# Roughness produced by an uncorrelated cellular automaton

Dear colleague,

Suppose an etch simulation moves a flat, slow facet by removing cells at random, while the etch law behind it moves every point of the plane at one constant speed. Under that law the facet stays flat. In the simulation it roughens, and the whole roughness is an artefact of the removal rule. If each column independently loses one cell of height $a$ with probability $p$ per step, the rms roughness at mean depth $D$ is

$$w=\sqrt{aD(1-p)} .$$

I derive this twice below, first by counting removals step by step and then by timing the life of each cell.

## Model and conventions

The surface has $N$ columns and starts flat at depth zero. Depth is positive downwards. In every step each column loses its top cell with probability $p$, where $0<p\le 1$, independently of the other columns and of all other steps. The columns are tall enough not to run out of cells.

After $n$ steps column $i$ has lost $K_i$ cells, so its depth is $h_i=aK_i$. Angle brackets denote the average over realisations of the random removals. The mean depth and the roughness are defined by

$$D=\langle h_i\rangle ,\qquad w^2=\langle (h_i-D)^2\rangle .$$

A height map of one surface gives a slightly different quantity, the mean square deviation from that surface's own mean $\bar h$:

$$W^2=\frac1N\sum_{i=1}^{N}(h_i-\bar h)^2=\frac1N\sum_{i=1}^{N}(h_i-D)^2-(\bar h-D)^2 .$$

The first term on the right averages to $w^2$. Since the columns are independent, the variance of $\bar h$ is $w^2/N$, and therefore

$$\langle W^2\rangle=\left(1-\frac1N\right)w^2 .$$

For $N\to\infty$ the two definitions agree. What remains is to find $w$ for a single column, so I drop the index $i$.

## First derivation: count the removals step by step

Let $\xi_t=1$ if the column loses a cell in step $t$, and $\xi_t=0$ if it does not. Then $\langle\xi_t\rangle=p$. Because $\xi_t^2=\xi_t$, the variance of one step is

$$\langle\xi_t^2\rangle-\langle\xi_t\rangle^2=p-p^2=p(1-p).$$

The number of lost cells is $K=\sum_{t=1}^n\xi_t$, which gives

$$\langle K\rangle=np,\qquad D=anp .$$

The variance of $K$ is a double sum over steps:

$$\operatorname{Var}K=\sum_{t=1}^{n}\sum_{s=1}^{n}\langle(\xi_t-p)(\xi_s-p)\rangle .$$

For $s\ne t$ the average factorises into $\langle\xi_t-p\rangle\langle\xi_s-p\rangle=0$. The $n$ diagonal terms remain, each equal to $p(1-p)$. Hence

$$w^2=a^2\operatorname{Var}K=a^2np(1-p).$$

The number of steps needed to reach mean depth $D$ is $n=D/(ap)$. Inserting it gives

$$w^2=aD(1-p).$$

## Second derivation: time the life of each cell

Now follow the cells instead of the steps. Let $L_k$ be the number of steps for which the $k$-th cell of the column is exposed, including the step that removes it. The cell survives $m-1$ steps and goes in the next one, so

$$P(L_k=m)=(1-p)^{m-1}p,\qquad m=1,2,\dots$$

The lifetimes are independent of each other. For $0\le z<1$ their generating function is a geometric series:

$$\varphi(z)=\sum_{m=1}^{\infty}P(L_k=m)\,z^m=\frac{pz}{1-(1-p)z}.$$

The $k$-th cell disappears at step $T_k=L_1+\dots+L_k$. By independence, $T_k$ has the generating function $\varphi^k$. At least $k$ cells are gone after $n$ steps precisely when $T_k\le n$. Summing over $n$ gives

$$\sum_{n=0}^{\infty}z^nP(K\ge k)=\sum_{m}P(T_k=m)\sum_{n=m}^{\infty}z^n=\frac{\varphi^k}{1-z}.$$

All terms are non-negative, so the order of summation may be exchanged here and below.

The moments of $K$ follow from two counting identities, in which $[K\ge k]$ is 1 if the condition holds and 0 otherwise:

$$K=\sum_{k\ge1}[K\ge k],\qquad K(K-1)=\sum_{k\ge1}2(k-1)[K\ge k].$$

Averaging them, multiplying by $z^n$ and summing over $n$ yields

$$\sum_n z^n\langle K\rangle=\frac{1}{1-z}\,\frac{\varphi}{1-\varphi},\qquad
\sum_n z^n\langle K(K-1)\rangle=\frac{2}{1-z}\left(\frac{\varphi}{1-\varphi}\right)^2 .$$

From the expression for $\varphi$,

$$1-\varphi=\frac{1-z}{1-(1-p)z},\qquad \frac{\varphi}{1-\varphi}=\frac{pz}{1-z}.$$

The two sums therefore become

$$\frac{pz}{(1-z)^2}=\sum_n np\,z^n,\qquad \frac{2p^2z^2}{(1-z)^3}=\sum_n n(n-1)p^2z^n .$$

Comparing coefficients of $z^n$ gives $\langle K\rangle=np$ and $\langle K(K-1)\rangle=n(n-1)p^2$. The variance is

$$\operatorname{Var}K=n(n-1)p^2+np-n^2p^2=np(1-p).$$

With $D=anp$ this again gives

$$w^2=a^2np(1-p)=aD(1-p).$$

## What each route assumes

Both routes assume a flat start, equal cell heights and the same removal statistics in every column. Neither needs the independence of different columns to find $w$. That premise enters when $w$ is identified with the roughness of one large surface.

**The step count** assumes that a column loses at most one cell per step, that the removal probability is $p$ in each step, and that removals in different steps are uncorrelated. It makes no use of the lifetime distribution. It also carries over to a prescribed probability $p_t$ that changes from step to step, as under a programmed temperature ramp. With the steps still uncorrelated, the same double sum gives

$$D=a\sum_t p_t,\qquad w^2=a^2\sum_t p_t(1-p_t).$$

**The lifetime count** assumes that the lifetimes of successive cells are independent and share one distribution, starting with a freshly exposed cell at $n=0$. The geometric law enters through $\varphi$ alone. This route therefore carries over to a removal rule with memory, provided that the memory is reset when a new cell is exposed.

Such a rule shows where the roughness comes from. Give each cell a counter that removes it after exactly $m$ steps, with $m=1/p$ a whole number. The mean lifetime is the same as before, but every column has now lost the same number of cells, the integer part of $n/m$. The roughness is zero, and the plane lags behind the depth $anp$ by less than one cell. The artefact thus comes from the scatter of the lifetimes, not from their length. The step count gives the same result with $p_t=1$ at every $m$-th step and $p_t=0$ otherwise, since every term $p_t(1-p_t)$ is then zero.

## Numbers for a slow facet

Take a model facet with $p=$ 0.01, an assumed cell height of 10 nm and a mean depth of 1000 nm. Reaching this depth takes 10000 steps. The roughness is 99.5 nm, or 9.95 % of the depth, on a plane that should be flat.

At fixed $a$ and $D$, the limit $p\to0$ gives the upper bound $\sqrt{aD}$. The slow facet lies 0.50 % below it. At the other end, $p=1$ makes removal deterministic and $w=0$. At equal depth, then, the slower of two facets carries the larger artificial roughness.

At equal time the order can differ. After a common number of steps, $w^2=a^2np(1-p)$, which has its maximum at $p=1/2$. A facet with $p=1/2$ is then rougher in absolute terms than the slow one, although it is smoother in proportion to its depth, since $w/D=\sqrt{(1-p)/(np)}$.

Refining the cells at fixed $p$ and $D$ reduces the roughness as $\sqrt a$:

| Cell height (nm) | Steps to reach the depth | Roughness (nm) |
|---:|---:|---:|
| 10 | 10000 | 99.5 |
| 2.50 | 40000 | 49.7 |
| 0.625 | 160000 | 24.9 |

Each halving of the roughness costs four times as many cells per column and four times as many steps. To bring $w$ down to a target $w_0$, the cell height must be

$$a=\frac{w_0^2}{D(1-p)} .$$

For a target of 1 nm this is 0.00101 nm, which is less than the Bohr radius of 0.0529 nm. The cell has then lost any meaning as an atomic layer.

The square-root law depends on holding $p$ fixed. The facet speed is $v=ap/\tau$, where $\tau$ is the duration of a step, so fixed $p$ and $v$ require $\tau$ to shrink in proportion to $a$. If you keep $\tau$ and $v$ fixed instead, the mean advance per step $b=v\tau=ap$ is fixed, and $p=b/a$ grows as the cells shrink. The result then reads

$$w^2=D(a-b),\qquad a\ge b .$$

Now $w$ falls faster than $\sqrt a$ and reaches zero at $a=b$, where one cell is removed in every step. For the model facet $b$ is 0.100 nm. Reducing the cell height to a quarter at fixed $\tau$ raises $p$ to 0.040 and gives a roughness of 48.99 nm, against 49.75 nm at fixed $p$.

Refinement at fixed $p=$ 0.01 is compared here with refinement at fixed $\tau$ and $v$, where $b=$ 0.100 nm, by plotting the roughness at a mean depth of 1000 nm against the cell height. The two curves coincide at the model facet's cell height of 10 nm and separate as the cells shrink. At fixed $p$ the square-root law remains a straight line on the logarithmic axes, while at fixed $\tau$ the roughness drops ever more steeply as $a$ approaches $b$.

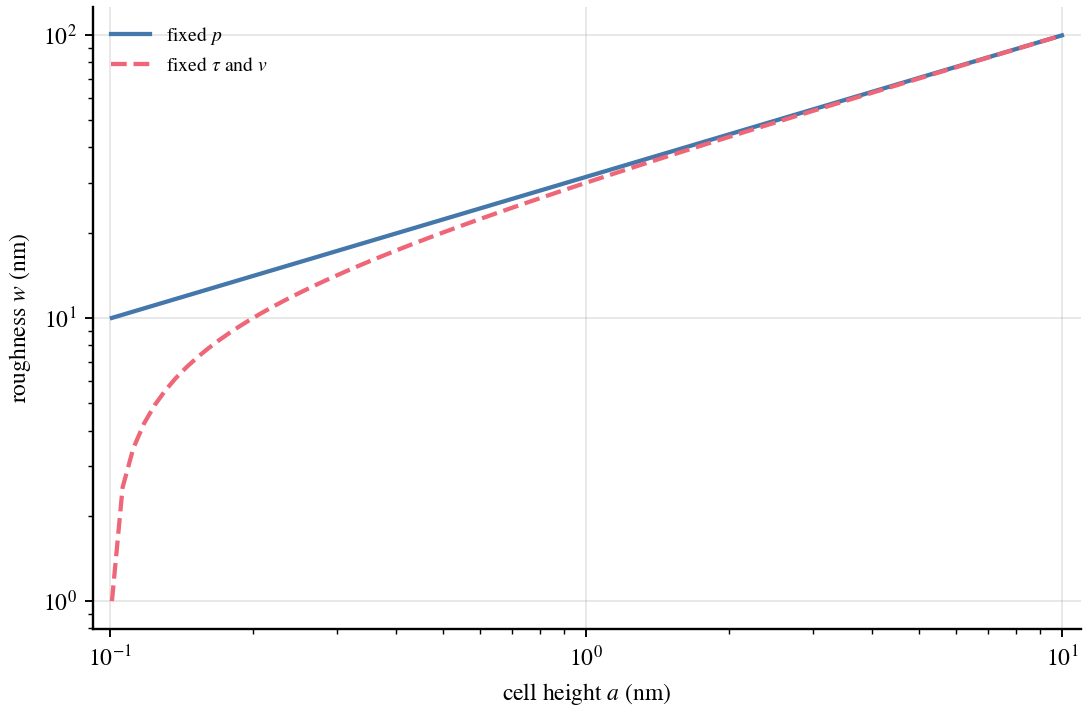

You can therefore test a simulated slow facet for this artefact by repeating the run to the same depth with cells of a quarter of the height and the same $p$. If uncorrelated removal is the sole source of roughness, $w$ halves.